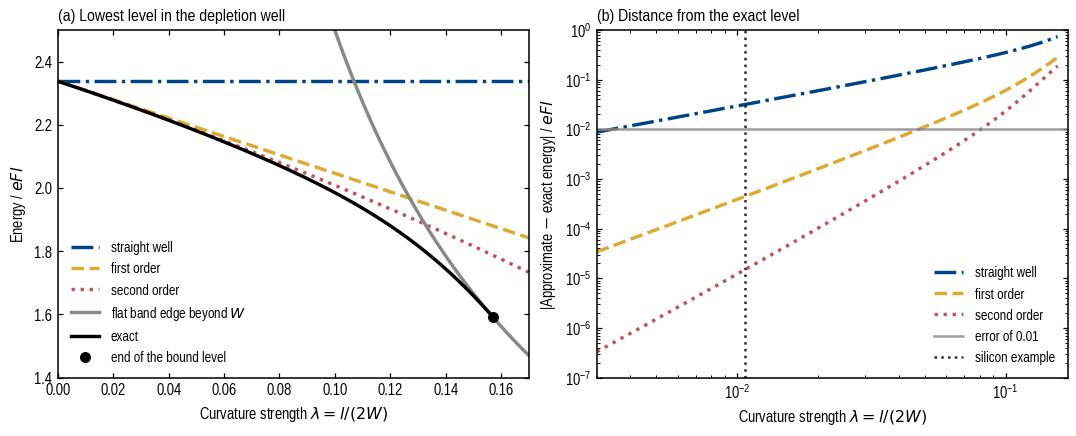

**Figure 1. Perturbation orders for the lowest level of a depletion well.** An electron is held against a hard wall by a surface field $F$ that falls linearly to zero at depth $W$; beyond $W$ the band edge is flat. Energies are in units of $eFl$, with $l=(\hbar^2/2meF)^{1/3}$, $m$ the electron mass normal to the wall and $e$ the elementary charge. $F$ is held fixed as $\lambda=l/(2W)$ varies. (a) Level energy from the straight (triangular) well, from the expansion in $\lambda$ cut after one or two corrections, and from numerical diagonalization ("exact"). (b) Absolute errors on logarithmic axes. The vertical line marks a silicon inversion layer near threshold.

The expansion has one setting, the order at which it is cut, and Fig. 1b shows what that setting controls. Between $\lambda=0.003$ and $0.03$, the number of decades that each error curve climbs gives the first power of $\lambda$ left out. The dotted curve therefore also measures a term that was never calculated: its height at $\lambda=0.01$, about $1.2\times10^{-5}$, divided by $\lambda^3$ gives a coefficient near 12. Since the exact level lies below the second-order one in Fig. 1a, the missing term is about $-12\lambda^3$. Alone, it would bring the error to 0.01 at $\lambda=(0.01/12)^{1/3}\approx0.094$. The dotted curve meets the horizontal line sooner, so the remainder beyond the cubic term lowers the level further.

The same horizontal line shows what each correction buys. At this tolerance, the first widens the usable range of $\lambda$ more than tenfold, the second less than twofold. At the silicon line, however, the second still cuts the error about thirtyfold. With $eFl=38.6$ meV there, the first-order error is already below 0.02 meV. This is accuracy within the model only: the omitted image potential alone would shift the level by about +12 meV under a very thick oxide.

At large $\lambda$ the cut-off series also misjudges binding. A level is bound only while it lies below the flat band edge, at $1/(4\lambda)$ in these units (grey curve, Fig. 1a). Each approximate energy crosses that edge to the left of the black dot, and so declares the electron free while the exact level is still bound. Each added correction moves the crossing to the right, but the second moves it much less than the first.